THERMAL AVERAGES OF MOLECULAR GEOMETRY

Problem

A molecule is in thermal equilibrium at temperature T.
(a) Using perturbation theory for single states, find the thermal means of its normal coordinates and relate the distances r_e, r_α, r_g and r_a. Specialise to a diatomic molecule with a Morse potential.
(b) Obtain the same results from the free energy.
(c) State what each route assumes.
(d) Find the bond length of an octahedral model of SF₆ as a function of temperature.

Conventions

The molecule is nonlinear or diatomic and vibrates about one minimum of a Born–Oppenheimer potential. The molecule-fixed axes β, γ are Eckart axes, which at equilibrium are principal axes with moments I_β. Sums over axes run over three, or for a diatomic over the two perpendicular to the bond. The mass-weighted normal coordinates Q_s have momenta P_s and force constants λ_s = ω_s² > 0, and each component of a degenerate mode has its own index. The wavenumber ν̃ is defined by ħω = hcν̃, and k is Boltzmann's constant. At equilibrium, Φ_stp is the third derivative of the potential with respect to Q_s, Q_t, Q_p, and a_s^βγ = ∂I_βγ/∂Q_s is the derivative of the inertia tensor.

Rotation is classical, kT ≫ ħ²/I_β. Count ħω_s and kT as small quantities of order η², so that Q, P and the angular momentum J are of order η. Mean lengths are required to order η². Through order η³ the Hamiltonian is H₀ + H₁ + H_C, with

H₀ = ½Σ_s (P_s² + λ_sQ_s²) + Σ_β J_β²/(2I_β),
H₁ = (1/6)Σ_stp Φ_stp Q_sQ_tQ_p − Σ_s C_sQ_s,
C_s = ½Σ_βγ a_s^βγ J_βJ_γ/(I_βI_γ).   (1)

The term in C_s is the linear part of the rotational energy ½J·I⁻¹J, because d(I⁻¹) = −I⁻¹(dI)I⁻¹. The Coriolis term H_C is linear in J and bilinear in Q and P. Like H₀ it is even under reversal of all Q and P, so in first order it gives no mean to the odd quantity Q_s. Second moments to order η² are those of H₀. Hence H_C drops out.

For a pair of nuclei with equilibrium distance r_e, take a local z axis along their equilibrium separation. The instantaneous separation is (Δx, Δy, r_e + Δz), with length r, and each Δ is linear in the Q_s. Write ρ² = Δx² + Δy². Define

r_α = distance between the mean nuclear positions,
r_g = ⟨r⟩,  r_a = 1/⟨1/r⟩,  u² = ⟨(r − r_g)²⟩.

The Morse potential with parameter a is

V = [f/(2a²)]·[1 − exp(−a(r − r_e))]²,

so V″ = f and V‴ = −3fa at r_e.

(a) Route A: perturbed states and a Boltzmann sum

Step 1. Fix J and an oscillator product state v. Put n = v_s and ℓ² = ħ/(2ω_s). The ladder operators give

⟨n+1|Q_s|n⟩ = ℓ(n+1)^(1/2),  ⟨n+1|Q_s³|n⟩ = 3ℓ³(n+1)^(3/2),

⟨Q_s²⟩_v = (ħ/ω_s)(v_s + ½),   (2)

and ⟨Q_sQ_t⟩_v = 0 for s ≠ t.

Step 2. The first-order wavefunction gives

⟨Q_s⟩_v = 2Σ_v′ ⟨v|Q_s|v′⟩⟨v′|H₁|v⟩/(E_v − E_v′).

Q_s connects v to the states in which n changes by ±1 and the other quantum numbers stay fixed. The denominator is −ħω_s for the upper state and +ħω_s for the lower. The terms of H₁ that connect the same states are (1/6)Φ_sss Q_s³ and GQ_s, where

G = ½Σ_(t≠s) Φ_stt⟨Q_t²⟩_v − C_s.

The factor ½ arises because the index set s, t, t occurs three times in (1). The linear term contributes

2Gℓ²[n − (n+1)]/(ħω_s) = −G/λ_s,

and the cubic term contributes

Φ_sss ℓ⁴[n² − (n+1)²]/(ħω_s) = −Φ_sss⟨Q_s²⟩_v/(2λ_s).

The latter supplies the term t = s missing from G, so

⟨Q_s⟩_v = −[1/(2λ_s)]Σ_t Φ_stt(ħ/ω_t)(v_t + ½) + C_s/λ_s.   (3)

Step 3. H₁ is odd in the coordinates and has no diagonal elements, so the Boltzmann weights are those of H₀. States of equal energy have equal weights; their sum is a trace and may be taken in the product basis. With y = exp(−ħω_s/kT), the geometric series gives

⟨v_s + ½⟩ = (1 − y)Σ_n (n + ½)yⁿ = (1 + y)/[2(1 − y)] = ½coth(ħω_s/2kT).

Equations (2) and (3) are linear in v + ½, so thermal averaging replaces v + ½ by ½coth(hcν̃/2kT). In particular

σ_s ≡ ⟨Q_s²⟩ = [ħ/(2ω_s)]coth(ħω_s/2kT).   (4)

The components of J are independent Gaussian variables with zero mean and ⟨J_β²⟩ = I_βkT. The terms β ≠ γ of C_s therefore average to zero, and

⟨Q_s⟩ = −[1/(2λ_s)]Σ_t Φ_stt σ_t + kT Σ_β a_s^ββ/(2λ_sI_β).   (5)

The first term is the anharmonic shift and the second the centrifugal shift. Both are of order η².

Step 4. If Δz = Σ_s z_sQ_s, then ⟨Δz⟩ = Σ_s z_s⟨Q_s⟩ and ⟨Δz²⟩ = Σ_s z_s²σ_s, and likewise for Δx and Δy. Taylor expansion to second order gives

r = r_e + Δz + ρ²/(2r_e),
1/r = 1/r_e − Δz/r_e² + (2Δz² − ρ²)/(2r_e³).   (6)

For r_α, insert the mean displacements into the first line. Their squares are of order η⁴ and drop out. For r_g, average the line itself. Thus

r_α = r_e + ⟨Δz⟩,
r_g = r_e + ⟨Δz⟩ + K,  K = (⟨Δx²⟩ + ⟨Δy²⟩)/(2r_e).   (7)

The same line gives u² = ⟨Δz²⟩. The mean of the second line is

⟨1/r⟩ = (1/r_e)[1 − (⟨Δz⟩ + K − u²/r_e)/r_e],

and its reciprocal to order η² is

r_a = r_g − u²/r_e.   (8)

Step 5. For a diatomic of reduced mass μ, Q = √μ·(r − r_e), λ = f/μ and Φ = −3fa/μ^(3/2). Each of the two axes has I = μr_e² and a^ββ = 2√μ·r_e. The bond lies along the molecule-fixed axis, so K = 0 and r_g = r_α. Dividing (5) by √μ gives

r_g − r_e = (3/2)au² + 2kT/(f r_e),
u² = [ħ/(2μω)]coth(ħω/2kT).   (9)

(b) Route B: response of the free energy to a force

Step 1. Apply a constant probe force F to one coordinate Q_s and define

A(F) = −kT ln Tr exp[−(H₀ + H₁ − FQ_s)/kT].

The trace includes the classical integral over rotation. By its cyclic invariance, ⟨Q_s⟩ = −∂A/∂F at F = 0, although Q_s does not commute with the Hamiltonian.

Step 2. Replace Q_s by Q_s + ξ with ξ = F/λ_s, a translation that leaves the trace unchanged. It removes the probe term and produces the constant −F²/(2λ_s). To first order in ξ, the cubic potential changes the force-constant matrix, and the term in C_s changes the inertia tensor:

Λ(ξ) = diag(λ_t) + ξΦ_s,  I(ξ) = I + ξa_s.

Here Φ_s is the matrix with elements Φ_stp and a_s that with elements a_s^βγ. What remains is H₁ in the shifted coordinates. Its first-order contribution to A is the mean of an odd function in an even ensemble, which is zero. Terms in ξ² do not affect the derivative at F = 0. The task is reduced to the free energy of a harmonic oscillator system and a rigid rotor.

Step 3. The Gaussian integral of exp(−J·I⁻¹J/2kT) over J is proportional to (det I)^(1/2). Write the vibrational trace as an integral over paths periodic in imaginary time with period ħ/kT. Their Fourier components have frequencies Ω_n = 2πnkT/ħ, with n running over all integers. The action is a sum of quadratic forms with matrices Ω_n² + Λ, and Gaussian integration gives one factor det(Ω_n² + Λ)^(−1/2) for each n. Apart from a term independent of F, Λ and I,

A = −F²/(2λ_s) + (kT/2)Σ_n ln det(Ω_n² + Λ) − (kT/2)ln det I.   (10)

Step 4. A change dΛ alters A by ½Σ_tp dΛ_tp⟨Q_tQ_p⟩. Compare this with the change of (10), using Jacobi's formula d ln det X = tr(X⁻¹dX). At ξ = 0 the matrix Λ is diagonal, so the mixed moments vanish and

⟨Q_t²⟩ = kT Σ_n 1/(Ω_n² + ω_t²).

With x = ħω_t/2kT, the partial-fraction series Σ_n 1/(n²π² + x²) = (coth x)/x turns this into

⟨Q_t²⟩ = [ħ²/(4kT)](coth x)/x = [ħ/(2ω_t)]coth x = σ_t,

which is (4).

Step 5. Differentiate (10) through Λ(ξ) and I(ξ), with dξ/dF = 1/λ_s. Jacobi's formula gives, at F = 0,

⟨Q_s⟩ = −(1/λ_s)[½Σ_t Φ_stt σ_t − (kT/2)Σ_β a_s^ββ/I_β],

which is (5).

Step 6. The distances follow from identities between moments. Evaluate ⟨r²⟩ once from the scalar r and once from the three components of the separation, writing var for a variance:

r_g² + u² = ⟨r²⟩ = r_α² + var Δx + var Δy + var Δz.

By definition r_α² = (r_e + ⟨Δz⟩)² + ⟨Δx⟩² + ⟨Δy⟩². Squared means are of order η⁴, so r_α = r_e + ⟨Δz⟩ and each variance equals the corresponding mean square. At order η the fluctuation of r is its component along the bond, so u² cancels var Δz. This leaves

(r_g − r_α)(r_g + r_α) = ⟨Δx²⟩ + ⟨Δy²⟩.

Setting r_g + r_α = 2r_e in lowest order gives (7). Next use the identity

1/r = 1/r_g − (r − r_g)/r_g² + (r − r_g)²/(r_g²r).

The middle term has zero mean, and the last has mean u²/r_g³ in lowest order. Hence r_a = r_g − u²/r_g. This is (8), since replacing r_g by r_e in the denominator is a change of order η⁴.

Step 7. For the diatomic let F act on the bond length, so that ξ = F/f. The force constant becomes f − 3faξ, and (det I)^(1/2) = μ(r_e + ξ)². The part of (10) linear in F is

−(3/2)fau²ξ − 2kTξ/r_e.

Its derivative with respect to F, with the sign reversed, is (3/2)au² + 2kT/(f r_e), which is (9).

(c) What each route assumes

Both routes assume one potential surface, averages confined to one well, positive harmonic force constants and classical rotation. Both work to first order in H₁ and to order η² in lengths. The Morse form enters through V″ and V‴, so (9) holds for any bond potential with f and a defined by V″ = f and V‴ = −3fa at r_e.

Route A uses the oscillator levels and their matrix elements. It assumes that the elements of H₁ are small compared with the gaps between the states they connect, which excludes resonances such as ω_s = 2ω_t or ω_s = ω_t + ω_p. Thermal equilibrium first enters with the Boltzmann weights. Equation (3) can therefore be averaged with other populations, provided they are equal within each degenerate set. For the distances, the route assumes that the series (6) may be averaged term by term.

Route B assumes a canonical ensemble from its first step, with one temperature for vibration and rotation, and a free energy that can be expanded in F and H₁. Its denominators Ω_n² + λ_t are positive and contain no frequency differences, so at this order it needs no condition on resonances. For the distances, it uses identities together with the premise that r stays within order η of r_e.

(d) An octahedral model of SF₆

Take a central mass M = 31.97 amu and six ligands of mass m = 19.00 amu. The potential is a sum of six Morse bonds and

V_θ = ½b r_e² Σ Δθ²,

summed over the twelve right angles between adjacent bonds. The assumed parameters are r_e = 155 pm, f = 500 N/m, a = 20 nm⁻¹ and b = 80 N/m. All numbers below belong to this model.

Step 1: mean displacement. The vibrations span A1g + Eg + 2T1u + T2g + T2u. The ensemble has octahedral symmetry, so ⟨Q_s⟩ vanishes for every mode except A1g. In that mode each ligand moves outward by δ, with Q₁ = √(6m)·δ and λ₁ = f/m. Thus ⟨Δz⟩ = ⟨δ⟩ for each bond.

Let V₂ be the part of the potential quadratic in displacements from the geometry expanded by δ. To first order in δ, a bond has curvature f − 3faδ and tension fδ. By (6), a transverse displacement lengthens it by ρ²/(2r_e) against that tension. Angle changes are transverse displacements divided by r_e + δ. With V_θ now denoting its quadratic form at δ = 0,

V₂ = Σ_bonds [½(f − 3faδ)Δz² + fδρ²/(2r_e)] + (1 − 2δ/r_e)V_θ.   (11)

We have ∂V₂/∂Q₁ = ½Σ_tp Φ_1tp Q_tQ_p, and all three moments of inertia equal 4m(r_e + δ)². Equation (5), multiplied by λ₁√(6m), becomes

6f⟨δ⟩ = 9fau² − 6fK + 2⟨V_θ⟩/r_e + 3kT/r_e.

When this is inserted into (7), K cancels:

r_g − r_e = (3/2)au² + (2⟨V_θ⟩ + 3kT)/(6f r_e).   (12)

Step 2: harmonic moments. Define ε_s = λ_sσ_s = (ħω_s/2)coth(ħω_s/2kT).

In A1g and Eg the centre is at rest and the ligands move radially, so λ₁ = λ₂ = f/m and ΣΔz² = Q²/m for each component. In T2g and T2u four ligands move transversely by a distance d, so Q² = 4md² and Σρ² = Q²/m. In T2g four angles change by ±2d/r_e, giving λ₅ = 4b/m. In T2u eight angles change by ±d/r_e, giving λ₆ = 2b/m.

For T1u let Z₀, Z_ax and Z_eq be the displacements of the centre, the two axial ligands and the four equatorial ligands along one axis. With S = √2·(Z_ax − Z₀) and B = √8·(Z_eq − Z₀), the potential is ½fS² + ½bB², while ΣΔz² = S² and Σρ² = B²/2. In the coordinates √f·S and √b·B the inverse mass matrix W has elements

W₁₁ = f(1/m + 2/M),  W₂₂ = b(2/m + 8/M),  W₁₂ = 4√(fb)/M.

Its eigenvalues are

λ₃, λ₄ = ½(W₁₁ + W₂₂) ± ½[(W₁₁ − W₂₂)² + 4W₁₂²]^(1/2).

The squared stretching component of the upper eigenvector is w = (W₁₁ − λ₄)/(λ₃ − λ₄), so

ε_S ≡ f⟨S²⟩ = wε₃ + (1 − w)ε₄,
ε_B ≡ b⟨B²⟩ = (1 − w)ε₃ + wε₄.

Adding all components and sharing the sums among six bonds gives

u² = (ε₁ + ε_S)/(2f),
K = (ε₅ + 2ε₆ + 2ε_B)/(16b r_e),
⟨V_θ⟩ = (3/2)(ε₅ + ε₆ + ε_B).

Equation (12) becomes

r_g − r_e = (3/2)au² + (ε₅ + ε₆ + ε_B + kT)/(2f r_e),   (13)

with r_α = r_g − K and r_a = r_g − u²/r_e.

Step 3: numbers. The model wavenumbers are ν̃₁ = ν̃₂ = 668, ν̃₃ = 1105, ν̃₄ = 488, ν̃₅ = 535 and ν̃₆ = 378 cm⁻¹. The temperature ħ²/(Ik) = 0.27 K is below a hundredth of each temperature in the table, so the premise of classical rotation is met. Lengths are in pm.

T/K | u | r_α − r_e | r_a − r_e | r_g − r_e
100 | 4.01 | 0.462 | 0.488 | 0.592
300 | 4.12 | 0.500 | 0.547 | 0.656
500 | 4.46 | 0.592 | 0.672 | 0.800
700 | 4.89 | 0.716 | 0.831 | 0.985

At 300 K the shift r_g − r_e consists of 0.510 pm from the Morse term, 0.120 pm from bending and 0.027 pm from rotation. Each ε_s increases with T and enters (13) with a positive coefficient, so r_g increases with T.

The rotational term of (13), kT/(2f r_e), is one quarter of the diatomic term in (9). When kT ≫ ħω_s for all modes, every ε tends to kT. Bending then supplies the other three quarters, and (13) takes the diatomic form

r_g − r_e = (3/2)au² + 2kT/(f r_e),  with u² = kT/f.

Step 3 of (d) evaluates the three mean distances at four temperatures; the figure follows their shifts from r_e continuously in T, with the same r_e, f, a and b, and adds this classical limit of r_g − r_e as a straight line. At low temperature zero-point motion keeps the shifts finite and nearly constant, with r_g − r_e = 0.592 pm at 100 K. On heating all three rise in the order r_α < r_a < r_g, and r_g − r_e approaches the classical line from above.

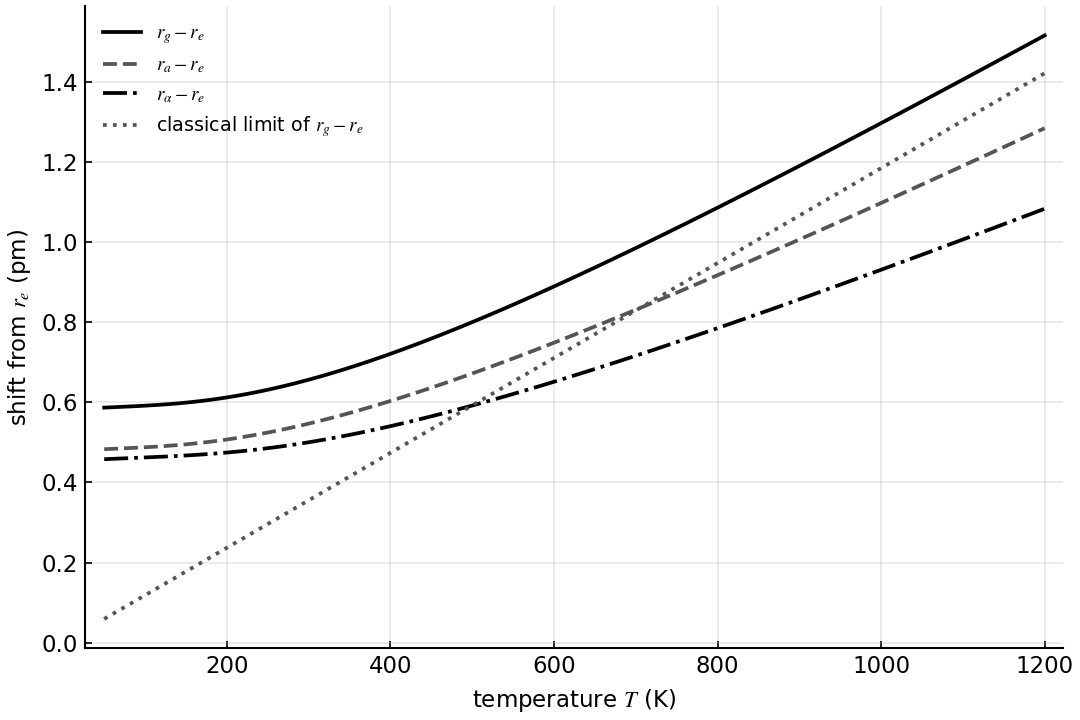

